# Choosing two grating periods to tell phonon spectra apart

Nalani and Emre want to learn from a transient thermal grating whether a crystal's heat is carried by a few groups of phonon paths or by a continuous spectrum. They don't know its bulk conductivity to 1%, so they will compare two periods: one near 30 µm and a reference. The model curves use rough room-temperature values for MgO. Both spectra have the same total conductivity and heat capacity, and the three discrete paths are an illustrative choice, not a calculated MgO spectrum.

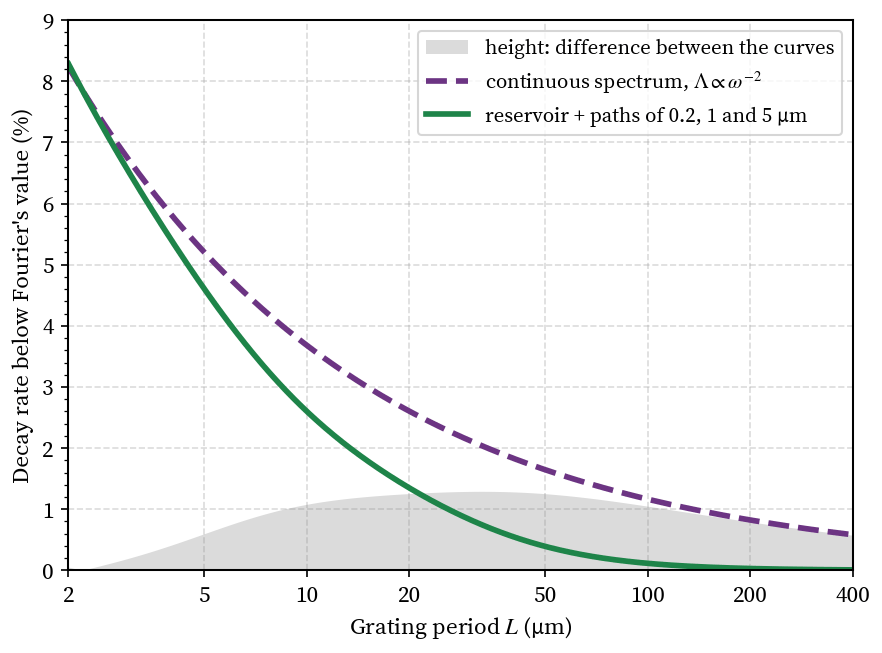

**Emre:** The reference belongs at 400 µm. The figure shows Fourier's law recovered there, so that grating gives us the bulk conductivity.

**Nalani:** I read it the other way. The reference belongs at the narrow end, where Fourier's law fails most.

**Emre:** With an 8% correction in the reference itself?

**Nalani:** Look at the grey band. At the right edge it is still about 0.6 points high, because the dashed curve hasn't come down. Near the left edge it closes. There both spectra demand the same correction, so the reference doesn't depend on which one is true.

**Emre:** So at 400 µm only the green spectrum has reached Fourier's law. And the contrast?

**Nalani:** Fourier's law makes $\gamma L^2$ constant, where $\gamma$ is the decay rate and $L$ the period. Take $\gamma L^2$ at 30 µm and divide by its value at the reference, and the unknown bulk conductivity cancels. At 30 µm I read losses of 0.8% for green and 2.1% for purple. Where the band closes, both lose about 7.9%:

$$\frac{0.992}{0.921}=1.077,\qquad \frac{0.979}{0.921}=1.063.$$

**Emre:** A contrast of 0.014. With my reference, green gives $0.992/1.000=0.992$ and purple $0.979/0.994=0.985$. That's 0.007, half of yours.

**Nalani:** Your reference carries part of the same difference, and the division removes it.

**Emre:** Then I give up 400 µm. But must the other grating be 30 µm? The band's top is broad.

**Nalani:** Follow it left to 10 µm. It keeps more than four fifths of its greatest height, and the decay is about nine times faster, since the time grows nearly as $L^2$. If slow drift limits us, I'd take 10 µm; if noise in the fitted rate does, 30 µm.

**Emre:** Heating could spoil either choice. Each kelvin of mean temperature rise lowers the rate by 0.5 to 0.6%. A 2 K mismatch between the two gratings would shift the ratio by 1.0 to 1.2%, almost the whole contrast.

**Nalani:** So we match the mean heating to about 0.2 K, which leaves an error near 0.1%. The narrow period you can take from the figure: set it where the grey begins.